# Dilution titration of a plating suppressor: the formula and its error

A suppressor is an additive that lowers the rate of metal deposition at a given potential. The amount of copper plated during a fixed potential cycle therefore carries information about the suppressor concentration. A dilution titration extracts this information by finding how much bath must be added to an additive-free electrolyte to bring the plated amount down to a chosen level. At each prompt marked **Predict**, work out your answer before reading on.

## 1. Premises and conventions

A working electrode is taken through a fixed potential cycle at fixed temperature and stirring. Copper is plated in one part of the cycle and dissolved, or stripped, in another. With anodic current $I$ counted positive, the stripping charge is

$$Q=\int_{\text{stripping}} I\,dt .$$

We take all the plated copper to dissolve as $\mathrm{Cu^{2+}}$, with no other reaction carrying current during stripping. Faraday's law then gives $Q=2Fn$, where $F$ is the Faraday constant and $n$ is the amount of copper plated. If $Q_0$ is the charge measured in additive-free electrolyte, the **normalised stripping charge** is $q=Q/Q_0$.

The derivation rests on four premises.

1. **One component.** The suppressor is treated as a single substance, and its concentration is its mass per volume of solution.
2. **Conservation and mixing.** The cell starts with a volume $V_0$ of additive-free electrolyte. Volumes add, the liquid is uniform before each cycle, and the mass of suppressor lost by adsorption or reaction is set to zero.
3. **One response curve.** The normalised charge is a function $q=f(x)$ of the suppressor concentration $x$ in the cell and of nothing else. Other constituents of the bath, such as an accelerator or a leveller, are thus taken to have no effect on $q$ at the dilutions reached.
4. **Monotonic response.** The function $f$ is smooth, with $f(0)=1$ and $f'(x)<0$.

We choose an **endpoint level** $q_e<1$ within the range of $f$. The **calibration concentration** $c_e$ is defined by

$$f(c_e)=q_e .$$

By premise 4, this equation has a single solution.

The unknown bath concentration is $c$. The cumulative volume of bath added is $v$, and its value at the endpoint is $V$. A hat marks an estimate, and an error is the estimate minus the true value, as in $\delta c=\hat c-c$.

## 2. The concentration in the cell

> **Predict.** You add a volume $v$ of bath to the cell, and then the same volume again. Does the second addition double the suppressor concentration?

It does not, because each addition also enlarges the volume of liquid. The cell starts with no suppressor and receives a mass $cv$. By premise 2, this mass is spread through the volume $V_0+v$, so

$$x(v)=\frac{c\,v}{V_0+v}. \tag{1}$$

The ratio $x(2v)/x(v)=2(V_0+v)/(V_0+2v)$ is less than 2. The quotient rule gives the slope:

$$\frac{dx}{dv}=\frac{c\,(V_0+v)-c\,v}{(V_0+v)^2}=\frac{c\,V_0}{(V_0+v)^2}. \tag{2}$$

The slope is positive, so $x$ rises steadily from zero and approaches $c$ as $v\to\infty$. Since $f$ is decreasing, the titration curve $q(v)=f(x(v))$ falls steadily from 1.

## 3. The dilution-titration formula

> **Predict.** At $v=V$ the reading reaches $q_e$. Do you need the shape of $f$ to find $c$?

You do not. The endpoint condition is $f(x(V))=q_e=f(c_e)$. A strictly decreasing function takes each of its values once, so equal readings imply equal concentrations:

$$x(V)=c_e .$$

Inserting equation (1) gives $cV/(V_0+V)=c_e$. Multiplication by $(V_0+V)/V$ yields the **dilution-titration formula**

$$\boxed{\,c=c_e\,\frac{V_0+V}{V}\,} \tag{3}$$

The factor $(V_0+V)/V$ is the factor by which the bath has been diluted at the endpoint. Written as $c=c_eV_0/V+c_e$, the formula also shows the cost of ignoring the added volume: the estimate $c_eV_0/V$ is too low by $c_e$.

> **Predict.** Can every bath be titrated to the chosen level?

Rearranging equation (3) as $V(c-c_e)=c_eV_0$ gives

$$V=\frac{c_e\,V_0}{c-c_e},\qquad V_0+V=\frac{c\,V_0}{c-c_e}. \tag{4}$$

A finite positive endpoint exists if and only if $c>c_e$. This agrees with section 2, where the concentration in the cell stays below that of the liquid being added. Equation (4) also shows that a more concentrated bath reaches the endpoint at a smaller volume.

## 4. Calibration

To find $c_e$, we repeat the titration in a fresh volume $V_0$ of additive-free electrolyte, adding a standard of known concentration $c_s>c_e$. Let the reading reach $q_e$ at the added volume $V_s$. By premise 3 the response curve is the same in both runs, so equation (1), applied to the standard, gives

$$c_e=\frac{c_s\,V_s}{V_0+V_s}. \tag{5}$$

Substitution into equation (3) expresses the result through the standard and three volumes:

$$c=c_s\,\frac{V_s\,(V_0+V)}{V\,(V_0+V_s)}. \tag{6}$$

If $V=V_s$, equation (6) returns $c=c_s$, as it must when the two liquids behave alike. Neither $f$ nor $q_e$ appears in it. Any level that both titrations reach therefore gives the same $c$, provided that the same level is used in both.

## 5. The effect of an endpoint error

Suppose that the endpoint is reported as $V+\delta V$, a positive volume, while $c_e$ and $V_0$ are free of error. The analyst then calculates

$$\hat c=c_e\,\frac{V_0+V+\delta V}{V+\delta V}.$$

> **Predict.** If the endpoint is reported late, so that $\delta V>0$, is $\hat c$ too high or too low? Is its relative error larger or smaller in magnitude than $\delta V/V$?

Divide by equation (3), so that $c_e$ cancels, and subtract 1:

$$\frac{\delta c}{c}=\frac{V\,(V_0+V+\delta V)-(V_0+V)(V+\delta V)}{(V_0+V)(V+\delta V)} .$$

In the numerator the terms $V(V_0+V)$ cancel. What remains is $V\,\delta V-(V_0+V)\,\delta V=-V_0\,\delta V$. Hence, for an endpoint error of finite size,

$$\frac{\delta c}{c}=-\frac{V_0\,\delta V}{(V_0+V)(V+\delta V)}. \tag{7}$$

For $|\delta V|\ll V$ we keep the first order in $\delta V$, which replaces $V+\delta V$ by $V$:

$$\boxed{\,\frac{\delta c}{c}\simeq-a(V)\,\delta V,\qquad a(V)=\frac{V_0}{V\,(V_0+V)}\,} \tag{8}$$

The relative error thus has magnitude $V_0|\delta V|/[V(V_0+V)]$. Logarithmic differentiation of equation (3) confirms the coefficient:

$$\frac{d\ln c}{dV}=\frac{1}{V_0+V}-\frac{1}{V}=-a(V).$$

A late endpoint makes the bath appear weaker than it is. To first order, the magnitude of the relative error is $|\delta V|/V$ multiplied by $V_0/(V_0+V)$, so it is smaller than the relative error of the volume.

Equation (8) equals equation (7) multiplied by $1+\delta V/V$, which measures the error made by linearising. Because of the factor $V+\delta V$ in the denominator of equation (7), an early endpoint causes a larger error than one that is late by the same volume.

> **Predict.** With $\delta V$, $V_0$ and $c_e$ fixed, which is measured with the smaller relative error, a weak bath or a strong one?

Insert both parts of equation (4) into $a$:

$$a=\frac{(c-c_e)^2}{c\,c_e\,V_0},\qquad \frac{\partial a}{\partial c}=\frac{c^2-c_e^2}{c^2\,c_e\,V_0}>0 . \tag{9}$$

The weak bath has the smaller relative error. It follows that diluting a strong bath beforehand with additive-free electrolyte, by an error-free factor $D$ with $c/D>c_e$, reduces the effect of a fixed volume error. Enlarging $V_0$ reduces it too, since at fixed concentrations $a$ is proportional to $1/V_0$.

> **Predict.** What sign does the error take if the late endpoint occurs in the calibration run?

Replace $V_s$ by $V_s+\delta V_s$ in equation (5), divide by the true $c_e$ and subtract 1. The numerator is $(V_s+\delta V_s)(V_0+V_s)-V_s(V_0+V_s+\delta V_s)=V_0\,\delta V_s$, so

$$\frac{\delta c_e}{c_e}=\frac{V_0\,\delta V_s}{V_s\,(V_0+V_s+\delta V_s)}\simeq a(V_s)\,\delta V_s . \tag{10}$$

The estimate $\hat c$ is proportional to $\hat c_e$, so a late calibration endpoint makes the result too high. If both endpoints are in error, $\hat c/c$ is the product of two factors, one plus the finite error (7) and one plus the finite error (10).

## 6. The effect of an error in the reading

An endpoint can also be displaced by a fault in the charge reading. Suppose that the readings near the endpoint of the bath run carry a constant offset $\varepsilon$, so that the instrument reports $f(x)+\varepsilon$. Define the logarithmic sensitivity of the response at the endpoint as

$$S=-c_e\,f'(c_e)>0 .$$

> **Predict.** A larger $V_0$ reduces the effect of a fixed volume error. Does it also reduce the effect of the offset?

The reported endpoint satisfies $f(x(V+\delta V))+\varepsilon=q_e$. Expanding to first order with the chain rule, and using $f(x(V))=q_e$, gives

$$f'(c_e)\,x'(V)\,\delta V+\varepsilon=0 .$$

Equations (2) and (3) supply the slope at the endpoint:

$$x'(V)=c_e\,\frac{V_0+V}{V}\,\frac{V_0}{(V_0+V)^2}=c_e\,a(V).$$

The condition becomes $-S\,a(V)\,\delta V+\varepsilon=0$. Solving for $\delta V$ and applying equation (8), we obtain

$$\delta V\simeq\frac{\varepsilon}{S\,a(V)},\qquad \frac{\delta c}{c}\simeq-\frac{\varepsilon}{S}. \tag{11}$$

The volumes have cancelled, so a larger $V_0$ does not help. It lowers $a$, but it flattens the titration curve by the same factor, and the endpoint moves correspondingly further.

The same steps with equation (10) show that an offset $\varepsilon_s$ in the calibration run contributes $+\varepsilon_s/S$. Equal offsets in the two runs cancel. They amount to a common change of the endpoint level, which leaves equation (6) unaffected.

Now let $\delta V$ and $\delta V_s$ denote volume errors that arise from causes other than the offsets, and take $c_s$ and $V_0$ as free of error. To first order the four contributions add:

$$\frac{\delta c}{c}\simeq a(V_s)\,\delta V_s-a(V)\,\delta V+\frac{\varepsilon_s-\varepsilon}{S}.$$

Assume that the four errors are independent and have zero mean, with standard deviation $\sigma_V$ for each volume and $\sigma_q$ for each offset. When we square the sum and average it, the cross terms vanish, leaving

$$\left(\frac{\sigma_c}{c}\right)^2\simeq\left[a(V)^2+a(V_s)^2\right]\sigma_V^2+\frac{2\sigma_q^2}{S^2}. \tag{12}$$

## 7. A model response and the choice of level

Evaluating $S$ requires a response curve. As a model, assume that the suppressor covers a fraction $\theta$ of the electrode and that $\theta$ stays constant during plating. Let it follow the Langmuir isotherm for equivalent, independent sites in equilibrium with the solution,

$$\theta=\frac{Kx}{1+Kx},$$

where $K$ is the adsorption constant. Assume further that bare surface plates at the additive-free rate and covered surface at $r$ times that rate, with $0\le r<1$. Adding the two contributions gives $q=(1-\theta)+r\theta$, that is,

$$f(x)=r+\frac{1-r}{1+Kx}. \tag{13}$$

This function has $f(0)=1$ and $f'(x)=-(1-r)K/(1+Kx)^2<0$, so it satisfies premise 4.

> **Predict.** The curve $f(x)$ is steepest at $x=0$. Is a level just below 1 therefore the best choice against reading errors?

It is not, because equation (11) contains the slope multiplied by $c_e$. With $\theta_e$ the coverage at the endpoint,

$$S=(1-r)\,\frac{Kc_e}{(1+Kc_e)^2}=(1-r)\,\theta_e(1-\theta_e).$$

Since $\theta_e(1-\theta_e)=\tfrac14-(\theta_e-\tfrac12)^2$, the sensitivity is greatest at half coverage. There

$$c_e=\frac1K,\qquad q_e=\frac{1+r}{2},\qquad S=\frac{1-r}{4}. \tag{14}$$

This level minimises the reading term of equation (12) in the model.

## 8. The error from adding in steps

Let the bath be added in steps of volume $h$, so that the endpoint lies between two volumes $V_1$ and $V_2=V_1+h$, with readings $q_1>q_e>q_2$. Linear interpolation estimates it as

$$\hat V=V_1+(V_2-V_1)\,\frac{q_1-q_e}{q_1-q_2}. \tag{15}$$

> **Predict.** With faultless readings that follow equation (13), does $\hat V$ fall before or after the true endpoint?

Define $B=V_0/(1+Kc)$. Equation (1) then gives $1+Kx=(1+Kc)(v+B)/(V_0+v)$. Inserting this into equation (13), and writing $V_0+v=(v+B)+(V_0-B)$, we find

$$q(v)=q_\infty+\frac{A}{v+B},\qquad q_\infty=r+\frac{1-r}{1+Kc},\qquad A=\frac{(1-r)(V_0-B)}{1+Kc}.$$

Put $u=V+B$, $u_1=V_1+B$ and $u_2=V_2+B$. The constants $q_\infty$ and $A$ cancel from the ratio in equation (15):

$$\frac{q_1-q_e}{q_1-q_2}=\frac{1/u_1-1/u}{1/u_1-1/u_2}=\frac{u_2\,(u-u_1)}{u\,(u_2-u_1)}.$$

Because $V_2-V_1=u_2-u_1$, it follows that $\hat V-V_1=u_2(u-u_1)/u$. Subtracting $V-V_1=u-u_1$ leaves $(u-u_1)(u_2-u)/u$, or

$$\hat V-V=\frac{(V-V_1)(V_2-V)}{V+B}\le\frac{h^2}{4\,(V+B)}. \tag{16}$$

The bound holds because two positive factors with sum $h$ have a product of at most $h^2/4$. The interpolated endpoint is late, and halving the step divides the bound by four. The same result holds for the calibration run, with $c_s$ and $V_s$ in place of $c$ and $V$. By equations (7) and (10), the two late endpoints push $\hat c$ in opposite directions.

## 9. Numerical illustration: a through-silicon-via copper bath

Consider a model copper bath for filling through-silicon vias, with a PEG–PPG (polyethylene glycol–polypropylene glycol) copolymer as its suppressor. We assume the response (13), with an assumed $K$ of 0.2 L/mg and an assumed $r$ of 0.1. The readings are generated from an assumed bath concentration of 120 mg/L, which the titration should recover. All the results belong to this model and are not measured properties of the copolymer.

The cell starts with 50 mL of additive-free electrolyte, the standard contains 200 mg/L, and additions are made in steps of 0.5 mL. Equation (14) sets the endpoint level at 0.550, with a calibration concentration of 5 mg/L and a sensitivity $S$ of 0.225. Equations (1) and (13) give these readings.

| Added volume (mL) | $q$, standard | $q$, bath |
|---|---|---|
| 0 | 1 | 1 |
| 0.5 | 0.7447 | 0.8272 |
| 1.0 | 0.6044 | 0.7120 |
| 1.5 | 0.5157 | 0.6297 |
| 2.0 | 0.4545 | 0.5680 |
| 2.5 | 0.4098 | 0.5200 |

> **Predict.** Locate the two endpoints in the table and estimate the bath concentration.

**The estimate.** The standard crosses the level between the second and third additions, and the bath between the fourth and fifth. Equation (15) gives endpoints of 1.3066 mL for the standard and 2.1875 mL for the bath. Equation (5) then gives a calibration concentration of 5.093 mg/L. Multiplying by the dilution factor of 23.86, as equation (3) requires, gives a bath concentration of **121.5 mg/L**.

**The interpolation error.** By equation (4), the true endpoints are 1.2821 mL for the standard and 2.1739 mL for the bath. The interpolated values are late by 0.0246 mL and 0.0136 mL, as equation (16) predicts. The late calibration endpoint raises the result by 1.87%, from equation (10), and the late bath endpoint lowers it by 0.595%, from equation (7). The product of the two factors leaves the estimate too high by 1.26%.

The normalised stripping charge $q$ from equations (1) and (13) is plotted against the added volume for the 200 mg/L standard and the 120 mg/L bath, with $V_0$ = 50 mL, $K$ = 0.2 L/mg and $r$ = 0.1; the points are the tabulated readings. The curves cross the level $q_e$ at the true endpoints $V_s$ and $V$, where the cell holds the same concentration $c_e$, and the more concentrated standard gets there first. Both curves are convex, so a straight line between neighbouring readings lies above the curve and reaches the level late.

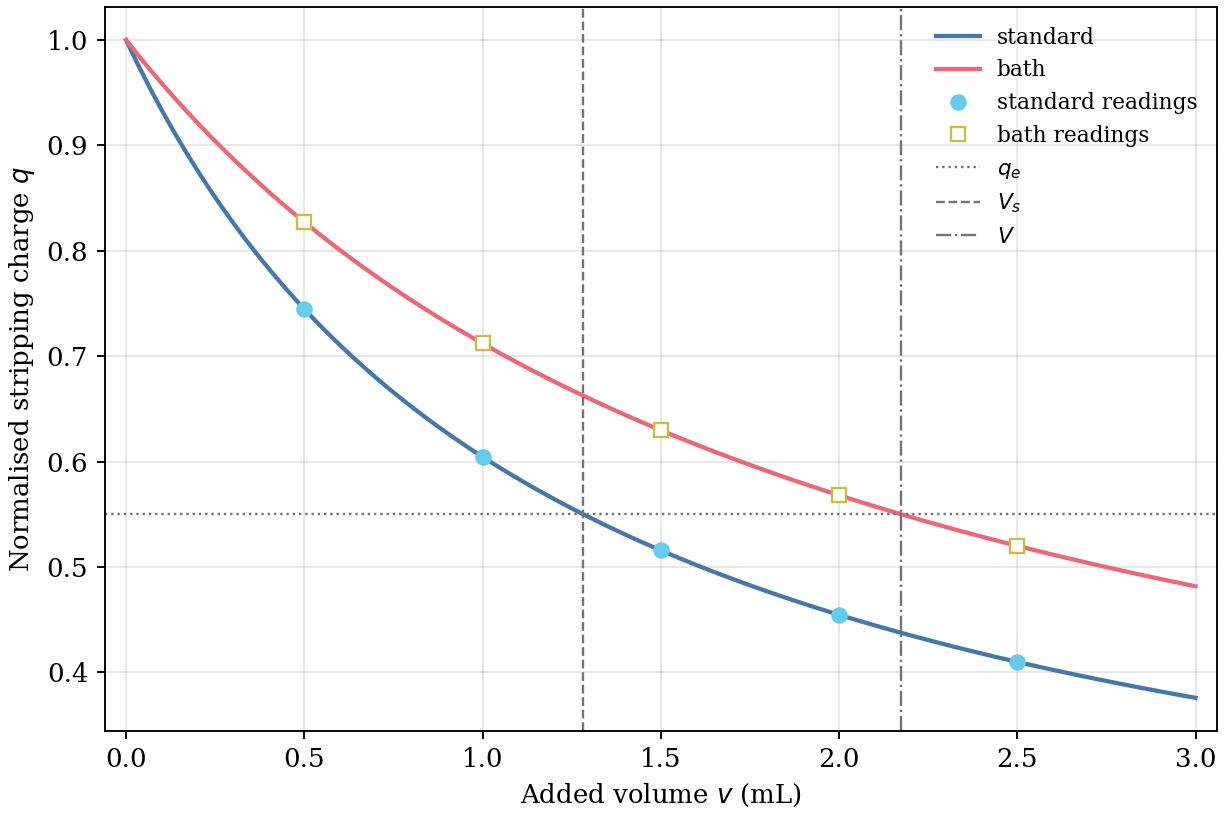

**A misjudged endpoint.** At the true bath endpoint the coefficient $a(V)$ is 0.441 per mL. With an error-free calibration, an endpoint error of 0.1 mL gives a relative error of magnitude 4.41% by equation (8). The finite formula (7) gives a result that is 4.21% too low if the endpoint is late, and 4.62% too high if it is early.

> **Predict.** Assume a standard deviation $\sigma_V$ of 0.01 mL for each volume and a standard deviation $\sigma_q$ of 0.005 for each offset. Which kind of error limits the precision?

**The random error.** The volume errors contribute relative standard deviations of 0.441% from the bath run and 0.760% from the calibration run. Each of the two offsets contributes 2.22%. Equation (12) combines the four into 3.26%, or 3.9 mg/L. The offsets supply 92.7% of the variance, so the charge reading limits the precision of this model analysis: with the volume errors removed altogether, the relative standard deviation would still be 3.14%.